# Band anticrossing from the many-impurity Anderson model

**Lecturer:** Take ZnSe$_{1-x}$O$_x$ as $N$ anion sites, of which $n=xN$ randomly chosen ones hold oxygen. Each oxygen contributes one localized orbital $|j\rangle$ at energy $E_d$. The host contributes one conduction band $E_M(\mathbf k)$ with $N$ Bloch states. For one spin direction and without electron–electron interaction,

$$
H=\sum_{\mathbf k}E_M(\mathbf k)|\mathbf k\rangle\langle\mathbf k|+E_d\sum_j|j\rangle\langle j|+\frac{V}{\sqrt N}\sum_{\mathbf k,j}\left(e^{-i\mathbf k\cdot\mathbf R_j}|\mathbf k\rangle\langle j|+\text{h.c.}\right),
$$

with $V$ real and independent of $\mathbf k$. The claim concerns the configuration-averaged host Green's function. With a self-energy of first order in $x$,

$$
G(\mathbf k,E)=\left[E-E_M(\mathbf k)-\frac{V^2x}{E-E_N+i\Gamma}\right]^{-1}.\qquad(1)
$$

**Student:** You wrote $E_d$ in the Hamiltonian and $E_N$ in the result. And where does $\Gamma$ come from? The Hamiltonian is Hermitian.

**Lecturer:** Both come from the host continuum. Define, for $\operatorname{Im}z>0$,

$$
F(z)=\frac1N\sum_{\mathbf q}\frac{1}{z-E_M(\mathbf q)},\qquad \rho_0(E)=\frac1N\sum_{\mathbf q}\delta(E-E_M(\mathbf q)).
$$

Here $\rho_0$ is the host density of states per site and spin. For $N\to\infty$ and $z\to E+i0$, the Sokhotski–Plemelj formula gives $\operatorname{Im}F=-\pi\rho_0(E)$. Both derivations will produce the denominator $E-E_d-V^2F(E)$. We then adopt one premise: $F(E)$ is replaced by its value at the impurity resonance, which lies inside the host band. Thus

$$
E_N=E_d+V^2\operatorname{Re}F(E_N),\qquad \Gamma=\pi V^2\rho_0(E_N),\qquad(2)
$$

and $E-E_d-V^2F$ becomes $E-E_N+i\Gamma$. The convention is retarded, so $\Gamma>0$ puts the poles below the real axis, and $\Gamma$ is a half width at half maximum.

## First derivation: multiple scattering

**Student:** Then start. I'd like to see the average done, not announced.

**Lecturer:** First remove the impurity orbitals. In the equation $(z-H)|\psi\rangle=|\mathbf k'\rangle$, the component on impurity $j$ obeys

$$
(z-E_d)\psi_j=\frac{V}{\sqrt N}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}\psi_{\mathbf q}.
$$

Putting this into the host equations gives an energy-dependent potential between Bloch states,

$$
W_{\mathbf k\mathbf q}=\frac{u(z)}{N}\sum_j e^{-i(\mathbf k-\mathbf q)\cdot\mathbf R_j},\qquad u(z)=\frac{V^2}{z-E_d}.
$$

An electron can scatter from the same impurity any number of times. Between two such events it propagates through the host and returns to the site, which contributes the factor $F$. For one site the series is

$$
t=u+uFu+uFuFu+\dots=\frac{u}{1-uF}=\frac{V^2}{z-E_d-V^2F(z)}.\qquad(3)
$$

**Student:** That is one impurity. You have $xN$ of them, and the electron can go from one to another.

**Lecturer:** Sort the full scattering matrix by the number of distinct impurities visited:

$$
T_{\mathbf k\mathbf q}=\frac{t}{N}\sum_j e^{-i(\mathbf k-\mathbf q)\cdot\mathbf R_j}+(\text{terms with two or more distinct impurities}).
$$

Every site is equally likely to be occupied, so

$$
\left\langle\sum_j e^{-i(\mathbf k-\mathbf q)\cdot\mathbf R_j}\right\rangle=xN\,\delta_{\mathbf k\mathbf q}.
$$

The first term therefore averages to $xt\,\delta_{\mathbf k\mathbf q}$. A term with $p$ distinct impurities requires $p$ given sites to be occupied, and that probability tends to $x^p$ for $N\to\infty$. We take $\operatorname{Im}z$ large enough for the scattering series to converge, and a host propagator that decays with distance, so that the sums over relative positions are finite. Then $\langle T\rangle=xt+O(x^2)$.

**Student:** So $\langle G\rangle=G_0+G_0xtG_0$, with $G_0=1/(z-E_M)$. That has a double pole at $E_M$. Where is your anticrossing?

**Lecturer:** It is absent from that truncation. The quantity to truncate is the self-energy, defined by $\langle G\rangle^{-1}=G_0^{-1}-\Sigma$. Comparing this with $\langle G\rangle=G_0+G_0\langle T\rangle G_0$ gives

$$
\Sigma=\frac{\langle T\rangle}{1+G_0\langle T\rangle}=xt+O(x^2).
$$

We keep $\Sigma=xt$ and continue it analytically to the real axis:

$$
G(\mathbf k,E)=\left[E-E_M(\mathbf k)-\frac{V^2x}{E-E_d-V^2F(E)}\right]^{-1}.\qquad(4)
$$

With (2), this is (1). The Green's function then contains all powers of $x$ generated by repeating $xt$, while $\Sigma$ contains the first power.

## Second derivation: one collective impurity state

**Student:** I distrust the average. A Bloch state in a given crystal doesn't know about other crystals. Can you get (1) without a scattering series for the host electron?

**Lecturer:** Yes. Fix one configuration and let $H$ act on one Bloch state:

$$
H|\mathbf k\rangle=E_M(\mathbf k)|\mathbf k\rangle+V\sqrt x\,|D_{\mathbf k}\rangle,\qquad
|D_{\mathbf k}\rangle=\frac{1}{\sqrt n}\sum_j e^{i\mathbf k\cdot\mathbf R_j}|j\rangle.\qquad(5)
$$

The prefactor follows from $(V/\sqrt N)\sqrt n=V\sqrt x$. The state $|D_{\mathbf k}\rangle$ is normalized. So $|\mathbf k\rangle$ couples to a single collective state, however irregular the positions are.

**Student:** But that collective state isn't an eigenstate of the rest.

**Lecturer:** Its coupling to the rest is what produces the width. Eliminate all host states $\mathbf q\ne\mathbf k$. The impurity orbitals acquire the $n\times n$ matrix

$$
M_{ij}(z)=\frac{V^2}{N}\sum_{\mathbf q\ne\mathbf k}\frac{e^{i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}}{z-E_M(\mathbf q)}.
$$

The Schur complement for the remaining state $|\mathbf k\rangle$ then gives, for this one configuration and with no approximation,

$$
G_{\mathbf k\mathbf k}(z)=\left[z-E_M(\mathbf k)-V^2x\,\langle D_{\mathbf k}|(z-E_d-M)^{-1}|D_{\mathbf k}\rangle\right]^{-1}.\qquad(6)
$$

**Student:** Fine, but now you have to invert an $n\times n$ random matrix.

**Lecturer:** Split it. For $N\to\infty$ each diagonal element of $M$ is $V^2F(z)$, because omitting one $\mathbf q$ changes the sum by a term of order $1/N$. Thus $M=V^2F\,\mathbb 1+M'$, where $M'$ connects different impurities. Expand the inverse in $M'$. The zeroth term is

$$
\langle D_{\mathbf k}|\frac{1}{z-E_d-V^2F}|D_{\mathbf k}\rangle=\frac{1}{z-E_d-V^2F(z)}.
$$

Every later term visits $p\ge2$ distinct impurities. The average of such a sum scales as $Nx^p$, and the normalization of $|D_{\mathbf k}\rangle$ divides it by $n=xN$. What remains is of order $x^{p-1}$, hence at least of order $x$.

**Student:** Show me one such term. Scaling arguments hide factors.

**Lecturer:** Take the first. With $S_{\mathbf p}=\sum_j e^{i\mathbf p\cdot\mathbf R_j}$,

$$
\langle D_{\mathbf k}|M|D_{\mathbf k}\rangle=\frac{V^2}{nN}\sum_{\mathbf q\ne\mathbf k}\frac{|S_{\mathbf q-\mathbf k}|^2}{z-E_M(\mathbf q)}.
$$

For $n$ random sites out of $N$ and $\mathbf p\neq0$, the $n$ diagonal terms of $|S_{\mathbf p}|^2$ give $n$. Each of the $n(n-1)$ ordered pairs averages to $-1/(N-1)$, since the phases over all $N$ sites sum to zero. Therefore

$$
\langle|S_{\mathbf p}|^2\rangle=n-\frac{n(n-1)}{N-1}=\frac{n(N-n)}{N-1}\longrightarrow n(1-x),\qquad(7)
$$

and the average of $\langle D_{\mathbf k}|M|D_{\mathbf k}\rangle$ is $(1-x)V^2F$. The part due to $M'$ is $-xV^2F$, which is of order $x$ as stated. In (6) it stands inside a term that already carries $x$, so it changes the self-energy at order $x^2$. Averaging (6) and reading off the self-energy to first order gives (4) again, and (2) turns it into (1).

**Student:** So the two-level matrix of band anticrossing is in there?

**Lecturer:** It is the pair $|\mathbf k\rangle,|D_{\mathbf k}\rangle$ with the continuum eliminated:

$$
H_{\rm eff}(\mathbf k)=\begin{pmatrix}E_M(\mathbf k)&V\sqrt x\\ V\sqrt x&E_N-i\Gamma\end{pmatrix},\qquad
G(\mathbf k,E)=\left[(E-H_{\rm eff})^{-1}\right]_{11}.\qquad(8)
$$

## Poles, widths and weights

**Student:** Now the branches. With $\Gamma$ in place the poles are complex.

**Lecturer:** They solve $(E-E_M)(E-E_N+i\Gamma)=V^2x$. At $\Gamma=0$,

$$
E_\pm(\mathbf k)=\frac{E_M+E_N}{2}\pm\sqrt{\left(\frac{E_M-E_N}{2}\right)^2+V^2x}.\qquad(9)
$$

To first order in $\Gamma$, a pole moves by $\delta E$ with

$$
\delta E\,(2E_\pm-E_M-E_N)+i\Gamma(E_\pm-E_M)=0.
$$

Insert $E_\pm-E_M=V^2x/(E_\pm-E_N)$ and write $\delta E=-i\gamma_\pm$:

$$
\gamma_\pm=\Gamma\,\frac{V^2x}{(E_\pm-E_N)^2+V^2x}.\qquad(10)
$$

This is again a half width. The full width is $2\gamma_\pm$.

**Student:** Do two separate branches survive for any $\Gamma$?

**Lecturer:** Check the crossing point $E_M=E_N$. There the poles are

$$
E=E_N-\frac{i\Gamma}{2}\pm\sqrt{V^2x-\frac{\Gamma^2}{4}}.
$$

Their real parts differ if $V\sqrt x>\Gamma/2$. Otherwise they coincide.

**Student:** And the weight of each pole?

**Lecturer:** At $\Gamma\to0$ it is the residue of (1), which is $1/(1-\partial\Sigma/\partial E)$:

$$
f_\pm=\frac{(E_\pm-E_N)^2}{(E_\pm-E_N)^2+V^2x}.\qquad(11)
$$

This is the host fraction of the branch state, and $\gamma_\pm=\Gamma(1-f_\pm)$. For the sum, set $s_\pm=E_\pm-E_N$. The pole equation gives $s_+s_-=-V^2x$, so $f_+=s_+/(s_+-s_-)$ and $f_-=-s_-/(s_+-s_-)$. Hence

$$
f_++f_-=1\quad\text{for each }\mathbf k.\qquad(12)
$$

At finite $\Gamma$ the corresponding statement is $\int A\,dE=1$ with $A=-\operatorname{Im}G/\pi$. It holds because $G$ falls off as $1/E$ and has both its poles in the lower half-plane.

## The density of states

**Student:** I'd have counted two levels per $\mathbf k$, each with weight one. Why not?

**Lecturer:** Count the orbitals. The Hamiltonian has $N+n=(1+x)N$ of them. Your rule gives $2N$. The $N$ vectors $|D_{\mathbf k}\rangle$ live in a space of dimension $n=xN$, so for $x<1$ they are linearly dependent and can't be counted as $N$ separate states.

The trace of (1) over $\mathbf k$ gives the host-projected density of states per site and spin. For $\Gamma\to0$,

$$
\rho_h(E)=\frac1N\sum_{\mathbf k,\pm}f_\pm\,\delta(E-E_\pm(\mathbf k))=\rho_0(\varepsilon(E)),\qquad \varepsilon(E)=E-\frac{V^2x}{E-E_N}.\qquad(13)
$$

**Student:** The $f$ has vanished from the last form.

**Lecturer:** It cancelled a Jacobian. Counting each branch with weight one gives $\rho_0(\varepsilon)\,d\varepsilon/dE$, and

$$
\frac{d\varepsilon}{dE}=1+\frac{V^2x}{(E-E_N)^2}=\frac1f.
$$

Multiplying by $f$ leaves $\rho_0(\varepsilon)$. By (12), $\rho_h$ integrates to one state per site. The total density of states is $\rho_h$ plus the impurity-projected part, which integrates to $x$ because there are $xN$ impurity orbitals.

**Student:** Does $f$ also enter the effective mass?

**Lecturer:** Yes. Differentiating (9) gives $\partial E_\pm/\partial E_M=f_\pm$. If $E_M=E_C+\hbar^2k^2/2m$ near $\mathbf k=0$, the chain rule gives $m_\pm=m/f_\pm$ there.

## Numbers for a model alloy

**Student:** Put in values.

**Lecturer:** Measure energies from the host band edge, so $E_M(0)=0$. Take $x=0.02$ and these assumed parameters: $E_N=0.2$ eV, $V=2.5$ eV, and $\rho_0(E_N)=0.004$ eV$^{-1}$ per site and spin. Equation (2) gives $\Gamma=78.5$ meV, and the coupling is $V\sqrt x=354$ meV, which exceeds $\Gamma/2$. At $\mathbf k=0$:

| Branch | $E_\pm$ (eV) | $f_\pm$ | $\gamma_\pm$ (meV) | $m_\pm/m$ |
|---|---:|---:|---:|---:|
| Lower | −0.267 | 0.636 | 28.6 | 1.57 |
| Upper | 0.467 | 0.364 | 50.0 | 2.75 |

These are results of the model with its assumed parameters. Solving for the complex lower pole without expanding in $\Gamma$ gives a half width of 28.5 meV.

The two branches stay apart where the uncoupled host energy crosses the oxygen level, with a separation of 0.707 eV there; farther up the band, $E_+$ approaches $E_M$ and $E_-$ flattens towards $E_N$ from below. Plotted are the branch energies against $E_M(\mathbf k)$, with $\Gamma$ neglected and $x=0.02$, $V=2.5$ eV and $E_N=0.2$ eV held fixed.

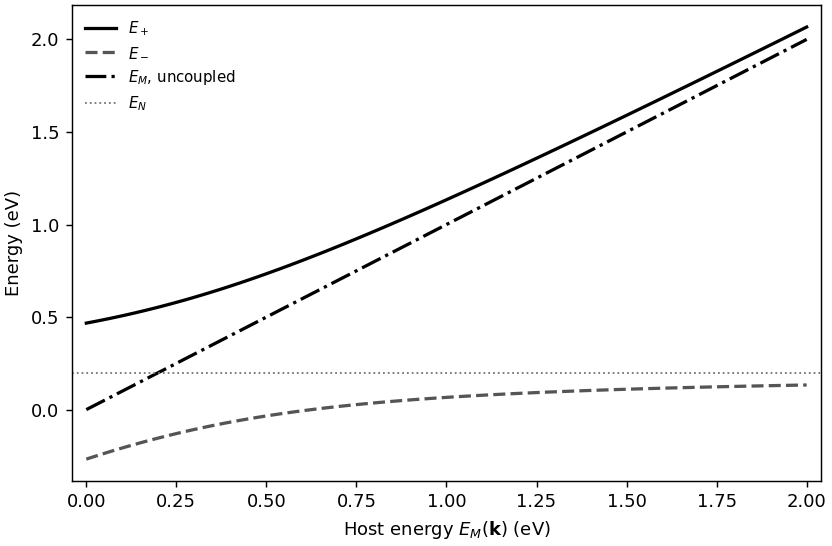

**Student:** Wait. The lower edge lies below the host band, where $\rho_0=0$. Into what does it decay?

**Lecturer:** In (4), into nothing: there $\operatorname{Im}F=0$, the self-energy is real, and a pole below the host edge has zero width at this order. The finite $\gamma_-$ in the table follows from extending the constant $\Gamma$ of (2) to that energy. To remove it, keep $F(E)$ in (4) and solve for the poles again.

## What each route assumes

**Student:** Then list the premises, so I know what I've accepted.

**Lecturer:** Both routes share these:

- independent electrons, one host band, and one orbital per oxygen at a common energy $E_d$;
- a coupling of common strength $V$, independent of $\mathbf k$;
- uncorrelated oxygen positions, $N\to\infty$, and a self-energy cut off after first order in $x$;
- for the step from (4) to (1), a constant $F$ taken at a resonance inside the host band.

The first route eliminates the impurity orbitals. It assumes that the averaged scattering matrix can be ordered by the number of distinct impurities, and it drops the terms with two or more of them from the self-energy.

The second route eliminates the other host states. Its equation (6) holds for each configuration and needs no average. Its approximation enters afterwards, when the coupling $M'$ between different impurities is dropped.

**Student:** So the same physics is discarded in two different places.

**Lecturer:** Yes: propagation from one oxygen to another, beyond what repeating the single-site self-energy supplies. In the first route it appears as scattering from several sites, and in the second as off-diagonal elements of $M$.